Strain generation and diffusivity from the stress field of a whisker

Whiskers on a model matte tin film on copper stand in a square array of spacing s. Three properties of the film are sought: the rate at which it generates strain, the effective diffusivity that carries tin to the whiskers, and the compressive stress at a whisker root. The data are a growth rate and a stress profile.

Model and conventions

Each whisker has radius a and is fed through the rim r = a of its root. Its square cell is replaced by a circular catchment of equal area, so b = s/√π, and no atoms cross r = b. The film has fixed thickness h. Areal strain is generated at the uniform rate e for a < r < b. The compressive in-plane stress p is positive in compression, equal in all in-plane directions and steady in time. The substrate supplies the shear traction that balances the stress gradient.

Since p is steady, the elastic strain is constant, and atom transport must remove all the generated strain. At fixed thickness, each unit area therefore loses the volume e h per unit time. With Ω the atomic volume and J the outward atom flux averaged over the thickness,

(1/r) d(rJ)/dr = e/Ω, J(b) = 0,

which integrates to

J = −e(b² − r²)/(2Ωr).

The minus sign means flow towards the whisker. Atoms on grain boundaries normal to the film plane have chemical potential μ = μ₀ + pΩ. The effective diffusivity D_eff is defined by J = −[D_eff/(k_B T Ω)] dμ/dr = −(D_eff/k_B T) dp/dr. Hence

dp/dr = e k_B T (b² − r²)/(2D_eff Ω r).

Integration from the root, where p = p_a, gives

p(r) = p_a + K g(r),
K = e k_B T/(2D_eff Ω),
g(r) = b² ln(r/a) − (r² − a²)/2.

The volume entering the rim per unit time is 2πa h Ω|J(a)| = πh e(b² − a²). Division by the whisker cross-section πa² gives the growth rate

v = e h(b² − a²)/a².

Data and problem

The following values were made for this exercise and rounded as data are. The quantities after ± are standard errors, and all errors are independent.

Temperature: T = 300 K
Whisker spacing: s = 100 ± 4 µm
Whisker radius: a = 1.50 ± 0.05 µm
Film thickness: h = 8.0 ± 0.2 µm
Growth rate: v = 0.020 ± 0.001 nm/s

Distance r (µm) | Compressive stress p (MPa)
5 | 10.2
10 | 15.4
20 | 19.3
40 | 21.9

Each stress has a standard error u_p = 0.5 MPa. The distances r and the temperature are taken as exact, as is an assumed atomic volume Ω = 0.027 nm³. Find e, D_eff and p_a with their standard errors.

Inversion

The profile contains e and D_eff through their ratio in K. The growth rate separates them:

e = v a²/[h(b² − a²)].

With b = 56.4 µm, this gives e = 1.77 × 10⁻⁹ s⁻¹.

The stress is linear in p_a and K, so least squares applies directly. Let ⟨ ⟩ denote the mean over the four readings, and put g_i = g(r_i), G_i = g_i − ⟨g⟩, P_i = p_i − ⟨p⟩ and S = ΣG_i². Setting the derivatives of Σ(p_i − p_a − K g_i)² with respect to p_a and K to zero yields

K = ΣG_i P_i/S, p_a = ⟨p⟩ − K⟨g⟩.

The data give K = 0.00201 MPa/µm² and p_a = 2.91 MPa. The diffusivity follows from

D_eff = e k_B T/(2ΩK) = 67.7 nm²/s.

The fit can be tested through X² = Σ(P_i − K G_i)²/u_p² = 2.27. Four readings less two fitted parameters leave two degrees of freedom. If the model holds at this b and the stress errors are normal, a larger X² occurs with probability exp(−X²/2) = 0.32. The readings thus give no ground for rejecting the profile at the 5 per cent level.

The compressive stress rises steeply from the whisker root and levels off towards the edge of the catchment, and all four readings lie within one standard error u_p of the fitted curve. Plotted is p(r) = p_a + K g(r) between the root and the catchment edge, with the fitted p_a and K and with a = 1.50 µm and b = 56.4 µm held fixed.

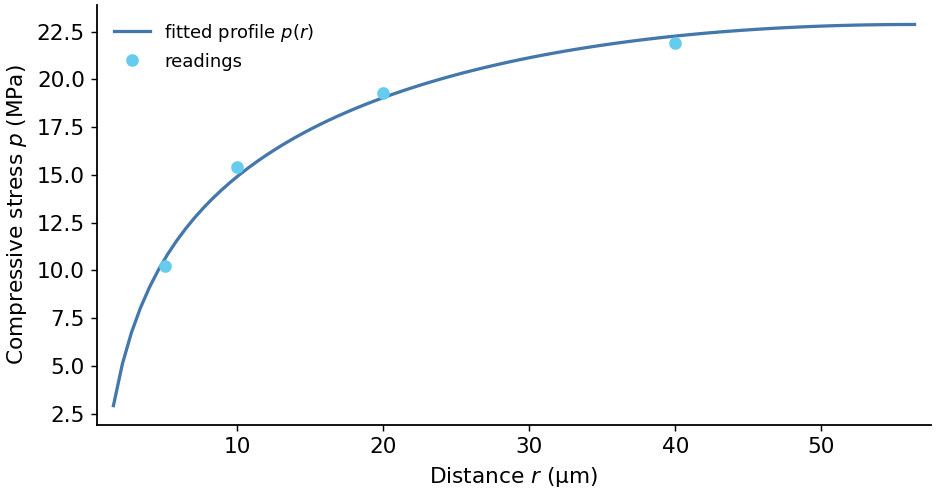

How the errors carry through

All errors are carried to first order. Write δ_x = u_x/x for a relative standard error. Since b is proportional to s, δ_b = δ_s. Taking the logarithm of the formula for e and differentiating gives

d ln e = d ln v − d ln h + c(d ln a − d ln b), c = 2b²/(b² − a²).

The independent errors add in squares:

δ_e² = δ_v² + δ_h² + c²(δ_a² + δ_s²).

For D_eff the response of K is also needed. The radius a enters every g_i through the same additive term, −b² ln a + a²/2. This term cancels in G_i, so K does not depend on a. The catchment radius does change K. Put L_i = ln(r_i/a) and Λ_i = L_i − ⟨L⟩. Then dG_i/d ln b = 2b²Λ_i, and differentiation of ΣG_i P_i/S gives

κ = ∂ ln K/∂ ln b = (2b²/S) ΣΛ_i(P_i/K − 2G_i).

The stress errors give K the variance u_p²/S, because K is a sum of the readings with weights G_i/S. Since ln D_eff equals ln e − ln K plus a constant,

δ_D² = δ_v² + δ_h² + c²δ_a² + (c + κ)²δ_s² + u_p²/(K²S).

Here c = 2.00 and κ = −2.26, so the two effects of the spacing largely cancel. The reason appears when e is eliminated from the gradient:

dp/dr = [k_B T v a²/(2D_eff Ω h r)] (b² − r²)/(b² − a²).

At r = a the last factor is 1 for every b. For given v, a, h and D_eff, the gradient at the root therefore does not depend on the spacing.

Contributions to the relative standard errors, in per cent:

Source | e | D_eff
Growth rate | 5.0 | 5.0
Thickness | 2.5 | 2.5
Whisker radius | 6.7 | 6.7
Spacing | 8.0 | 1.0
Stress readings | 0 | 5.7
Total, added in squares | 11.8 | 10.5

The root stress responds to the stress readings and to both radii. The mean ⟨p⟩ and the slope K have uncorrelated stress errors because ΣG_i = 0. The stress readings therefore contribute the variance u_p²(1/4 + ⟨g⟩²/S). For the radii,

∂p_a/∂ ln a = K(b² − a²),
∂p_a/∂ ln b = −K(κ⟨g⟩ + 2b²⟨L⟩).

The total variance is

u²(p_a) = u_p²(1/4 + ⟨g⟩²/S) + [K(b² − a²)δ_a]² + [K(κ⟨g⟩ + 2b²⟨L⟩)δ_s]².

Result

Strain rate: e = 1.77 × 10⁻⁹ s⁻¹, with standard error 2.1 × 10⁻¹⁰ s⁻¹
Diffusivity: D_eff = 67.7 ± 7.1 nm²/s
Root stress: p_a = 2.91 ± 0.86 MPa

The diffusivity has a smaller relative error than the strain rate, although the stress readings add a term to it: the cancellation in the spacing outweighs that term. The root stress lies more than three standard errors above zero, so these data support a compressive stress at the root. The value of D_eff rests on the assumed Ω and scales as 1/Ω; e and p_a do not depend on Ω.